# Emission from a hot cathode in a surface field: the Richardson–Schottky law

**Student:** The law for a heated cathode reads

$$J=A\,T^2\exp\!\left(-\frac{W-\sqrt{e^3F/(4\pi\varepsilon_0)}}{k_BT}\right),\qquad A=\frac{4\pi m e k_B^2}{h^3}.$$

It holds the free-electron mass $m$ and no property of the metal except its work function $W$. Why should a metal with complicated bands obey that?

**Lecturer:** It follows from six premises. Here $e>0$ is the elementary charge, $F>0$ is the magnitude of the applied surface field, directed so that it pulls electrons away from the metal, and $J>0$ is the magnitude of the emitted current density.

1. The metal fills $x<0$ and has a flat, uniform surface. For a charge outside, it acts as a perfect conductor.
2. Electrons in the metal have the Fermi–Dirac occupation at temperature $T$ and chemical potential $\mu$, and emission leaves this occupation undisturbed.
3. $W$ is the energy needed to take an electron from $\mu$ to rest far outside when $F=0$. The fields of other emitted electrons are left out.
4. Outside, an electron has mass $m$ and moves classically in a potential energy that depends on $x$ alone. If its normal motion has enough energy to pass the top of the barrier, it passes with probability 1; otherwise it turns back. Every outgoing state at the barrier top is fed by a state in the metal.
5. No electrons arrive from the far side.
6. The barrier top lies above $\mu$.

We need the height of the barrier, then the number of electrons that cross it.

## The barrier

**Student:** For the height, I put an image charge $+e$ at $-x$. The two charges are $2x$ apart, so the energy is $-e^2/(8\pi\varepsilon_0x)$. Correct?

**Lecturer:** That is the energy of two independent point charges. The image moves whenever the electron moves, so we calculate the work from the force. The image makes the plane $x=0$ an equipotential and therefore gives the right field outside. The force towards the metal is

$$\frac{e^2}{4\pi\varepsilon_0(2x)^2}=\frac{e^2}{16\pi\varepsilon_0x^2}.$$

With the energy set to zero at infinite distance, the image energy is

$$-\int_x^\infty\frac{e^2}{16\pi\varepsilon_0y^2}\,dy=-\frac{e^2}{16\pi\varepsilon_0x}.$$

This is half of your expression. Your expression would count the work of moving both charges, whereas work is done here on the electron alone.

**Student:** And the applied field adds $-eFx$?

**Lecturer:** Yes. Electrostatics is linear, so the force from the applied field adds to the image force. The applied force is $eF$ away from the metal, and its potential energy is $-eFx$. Together with premise 3,

$$V(x)=\mu+W-\frac{e^2}{16\pi\varepsilon_0x}-eFx. \tag{1}$$

**Student:** Equation (1) goes to minus infinity at $x=0$. The metal surely doesn't have an infinitely deep edge.

**Lecturer:** We use (1) from the neighbourhood of its maximum outwards. Closer to the surface, we take as part of premise 4 that the actual potential energy joins the metal smoothly and stays below that maximum. Its detailed form there then drops out, because the classical passing condition depends on the highest point.

To find that point, set the derivative to zero:

$$V'(x)=\frac{e^2}{16\pi\varepsilon_0x^2}-eF=0
\quad\Longrightarrow\quad
x_m=\sqrt{\frac{e}{16\pi\varepsilon_0F}}. \tag{2}$$

The second derivative, $-e^2/(8\pi\varepsilon_0x^3)$, is negative, so this is a maximum. At $x_m$ the image term and the field term are equal, each lowering the energy by $eFx_m$. The total lowering is

$$\Delta=2eFx_m=2\sqrt{\frac{e^3F}{16\pi\varepsilon_0}}
=\sqrt{\frac{e^3F}{4\pi\varepsilon_0}}. \tag{3}$$

The top therefore has energy

$$E_m=\mu+\varphi,\qquad \varphi=W-\Delta. \tag{4}$$

Premise 6 says $\varphi>0$.

## Counting at the top

**Student:** Now you count electrons inside the metal that hit the surface. That is where the band structure should enter.

**Lecturer:** We can count at the plane $x=x_m$ instead. In the steady state, the number of electrons between any two planes outside stays constant, so the same net current crosses each plane.

Take an electron at $x_m$ with momentum $\mathbf p$ and $p_x>0$. Follow its path backwards. The potential energy on the metal side is lower than $E_m$, so its normal kinetic energy stays positive all the way back and the path leads to the metal, where by premise 4 a state feeds it. Followed forwards, it runs down the outer slope and does not return.

**Student:** Fine, it came from the metal. Why is its state occupied with the metal's probability?

**Lecturer:** Liouville's theorem states that motion under a Hamiltonian preserves phase-space volume. In the steady state, occupation per phase-space cell is thus carried unchanged along a path. Premise 4 removes partial reflection, so the occupation at $x_m$ is the one in the metal at the same total energy. With

$$E=E_m+\frac{p_x^2+p_y^2+p_z^2}{2m},$$

this occupation is

$$f=\frac{1}{e^u+1},\qquad
u=\frac{E-\mu}{k_BT}=\frac{\varphi}{k_BT}+\frac{p_x^2+p_y^2+p_z^2}{2mk_BT}. \tag{5}$$

States with $p_x<0$ at $x_m$ would be fed from outside. Premise 5 leaves them empty.

**Student:** And the density of states?

**Lecturer:** Each cell of phase-space volume $h^3$ holds two electron states, one for each spin. During a time $dt$, electrons with normal velocity $p_x/m$ cross an area $dS$ from a volume $(p_x/m)\,dt\,dS$. Multiply by $2f\,d^3p/h^3$ and by the charge, then divide by $dt\,dS$:

$$J_{FD}=\frac{2e}{h^3}\int_{p_x>0}\frac{p_x}{m}\,f\,d^3p. \tag{6}$$

The subscript marks that the Fermi–Dirac occupation is still in place.

## From Fermi–Dirac to the exponential

**Student:** The law has a plain exponential. Dropping the 1 in the denominator looks like a wish. Electrons in a metal are degenerate.

**Lecturer:** The states at issue lie above $\mu$ by at least $\varphi$. We can bound the error. For $u>0$,

$$f=\frac{e^{-u}}{1+e^{-u}},\qquad
e^{-u}-e^{-2u}<f<e^{-u}. \tag{7}$$

The upper bound holds because the denominator exceeds 1. The lower bound follows from $(1-e^{-u})(1+e^{-u})=1-e^{-2u}<1$.

Begin with the upper bound. The integral separates into a normal and two parallel factors:

$$\int_0^\infty\frac{p_x}{m}e^{-p_x^2/(2mk_BT)}\,dp_x=k_BT, \tag{8}$$

$$\left(\int_{-\infty}^{\infty}e^{-q^2/(2mk_BT)}\,dq\right)^2=2\pi mk_BT. \tag{9}$$

For (8), substitute $a=p_x^2/(2mk_BT)$, which gives $(p_x/m)\,dp_x=k_BT\,da$. Equation (9) is the square of a Gaussian integral, one factor for each parallel direction. Their product, multiplied by $2e/h^3$ and by $e^{-\varphi/(k_BT)}$, gives

$$J=\frac{2e}{h^3}\,(k_BT)(2\pi mk_BT)\,e^{-\varphi/(k_BT)}
=\frac{4\pi mek_B^2}{h^3}\,T^2e^{-\varphi/(k_BT)}. \tag{10}$$

**Student:** So one power of $T$ comes from the normal flux, and the other from two parallel directions that contribute half a power each?

**Lecturer:** Yes. Now find what the second exponential in (7) contributes. Replacing $u$ by $2u$ replaces $k_BT$ by $k_BT/2$ in both (8) and (9), so their product falls by a factor of 4. The prefactor $e^{-\varphi/(k_BT)}$ is squared. With $z=e^{-\varphi/(k_BT)}$,

$$1-\frac z4<\frac{J_{FD}}{J}<1. \tag{11}$$

The exponential law therefore overestimates the Fermi–Dirac current by a fraction of $J$ smaller than $z/4$. That is the justification for using $J$ when $z\ll1$.

## The objection about effective mass

**Student:** I still want to count inside. Suppose the metal's band has another mass. Its electrons approach the surface at another speed. Shouldn't $A$ change?

**Lecturer:** Let us count there. Suppose that momentum parallel to the surface, $\mathbf p_\parallel$, is conserved. Suppose also that for every $\mathbf p_\parallel$ and every energy that permits escape, the metal has one branch $E(p_x,\mathbf p_\parallel)$ moving towards the surface, transmitted with probability 1.

On this branch the normal velocity is $v_x=\partial E/\partial p_x$. At fixed $\mathbf p_\parallel$,

$$v_x\,dp_x=dE. \tag{12}$$

A band with faster electrons has fewer states per unit energy by the same factor. The speed cancels from the flux.

**Student:** Then where does any mass come from?

**Lecturer:** From the escape condition. Outside, the parallel motion carries the kinetic energy $p_\parallel^2/(2m)$ with the free mass. What remains for the normal motion must exceed $E_m$, so escape requires

$$E>E_m+\frac{p_\parallel^2}{2m}.$$

In the exponential limit, the inside count is

$$J=\frac{2e}{h^3}\int d^2p_\parallel\int_{E_m+p_\parallel^2/(2m)}^\infty e^{-(E-\mu)/(k_BT)}\,dE. \tag{13}$$

The inner integral equals

$$k_BT\,e^{-\varphi/(k_BT)}e^{-p_\parallel^2/(2mk_BT)}.$$

By (9), the integral over $\mathbf p_\parallel$ supplies $2\pi mk_BT$. The result is (10) again. Under these suppositions, the mass in $A$ is the mass outside.

**Student:** And if the metal lacks a branch for some $\mathbf p_\parallel$?

**Lecturer:** Then no electron arrives with that $\mathbf p_\parallel$, and its part of the integral in (13) is missing. That metal violates the supposition that a branch exists for every $\mathbf p_\parallel$ and every energy that permits escape. It also violates premise 4, because some outgoing states at the barrier top are not fed. The current is then smaller than (10).

## What the field does

Inserting (3) and (4) into (10) gives the complete law:

$$\boxed{J=\frac{4\pi mek_B^2}{h^3}\,T^2
\exp\!\left(-\frac{W-\sqrt{e^3F/(4\pi\varepsilon_0)}}{k_BT}\right)} \tag{14}$$

**Student:** At $F=0$, equation (2) sends the maximum to infinity. Does the law break down?

**Lecturer:** The position diverges, but the height has a finite limit: $\Delta\to0$ and $E_m\to\mu+W$. Let $J_0=AT^2e^{-W/(k_BT)}$ denote the limit $F\to0$, with premise 5 kept in force. Then

$$\frac{J}{J_0}=e^{\Delta/(k_BT)},\qquad
\ln J=\ln J_0+\frac{1}{k_BT}\sqrt{\frac{e^3}{4\pi\varepsilon_0}}\,\sqrt F. \tag{15}$$

At fixed $T$ and $W$, $\ln J$ is linear in $\sqrt F$.

**Student:** With two temperature factors in (14), which one controls the drift when the heater drifts?

**Lecturer:** Take the logarithmic derivative at fixed $W$ and $F$:

$$\frac{d\ln J}{d\ln T}=2+\frac{\varphi}{k_BT}. \tag{16}$$

The 2 comes from $T^2$, and the other term from the exponential. The exponential contributes more whenever $\varphi>2k_BT$.

**Student:** You held $W$ fixed. What if it changes with temperature?

**Lecturer:** Equation (14) needs the value of $W$ at the operating temperature. Suppose $W=W_0+\alpha T$, with constant $W_0$ and $\alpha$. Then

$$AT^2e^{-(W-\Delta)/(k_BT)}
=\left(Ae^{-\alpha/k_B}\right)T^2e^{-(W_0-\Delta)/(k_BT)}. \tag{17}$$

A plot of $\ln(J/T^2)$ against $1/T$ at fixed $F$ then has slope $-(W_0-\Delta)/k_B$, and its intercept gives $Ae^{-\alpha/k_B}$ in place of $A$.

## A tungsten hairpin

**Student:** Then put in a tungsten hairpin at 2700 K.

**Lecturer:** Let the local surface field be 5 × 10⁶ V/m. The compiled work function of polycrystalline tungsten is 4.55 eV (Richard Tran 2019, temperature not stated). We assume that this value applies at the operating temperature and uniformly over the surface. We also treat the emitting spot as flat. The currents below belong to this model.

The plot below shows the potential energy (1), measured from $\mu$, for $W=$ 4.55 eV and $F=$ 5 × 10⁶ V/m, together with the curves that keep only the image term or only the field term. The image term alone rises towards $W$ with distance, and the field term alone falls steadily. Together they form a maximum at $x_m=$ 8.49 nm, whose height is $\varphi$; the gap between the two horizontal lines is the lowering $\Delta$.

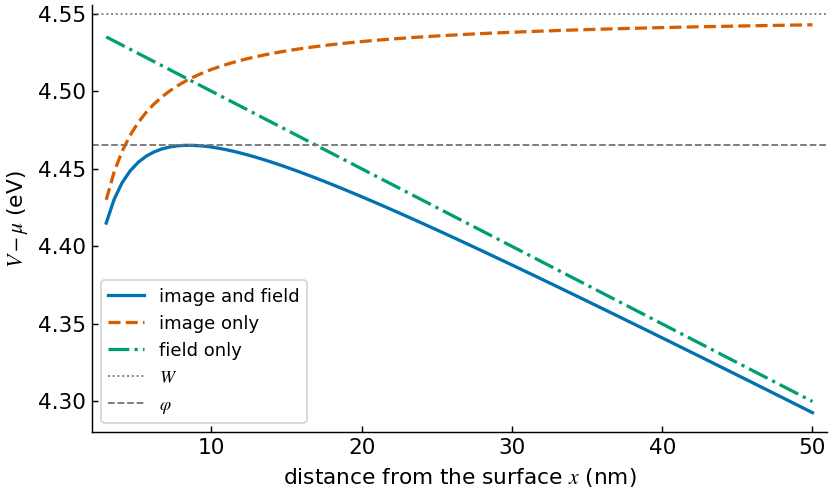

The constants give $A=$ 120.2 A/(cm² K²), and the thermal energy is $k_BT=$ 0.233 eV. The remaining steps are:

| Quantity | Formula | Value |
|---|---|---|
| Position of the barrier top | (2) | 8.49 nm |
| Barrier lowering $\Delta$ | (3) | 0.0849 eV |
| Remaining barrier $\varphi$ | (4) | 4.47 eV |
| Current density $J_0$ for $F\to0$ | (14) | 2.82 A/cm² |
| Field factor $J/J_0$ | (15) | 1.44 |
| Current density $J$ | (14) | 4.05 A/cm² |

**Student:** And the dropped 1 in the Fermi–Dirac denominator?

**Lecturer:** By (11), its relative effect is below $z/4=$ 1.2 × 10⁻⁹.

**Student:** The table value of $W$ has no stated temperature. How much could that matter?

**Lecturer:** For an assumed increase of 0.1 eV in $W$, equation (14) multiplies the current density by 0.651. For the temperature itself, (16) gives $d\ln J/d\ln T=$ 21.2 at fixed $W$ and $F$. With the stated work function, temperature and field, the model hairpin emits 4.05 A/cm².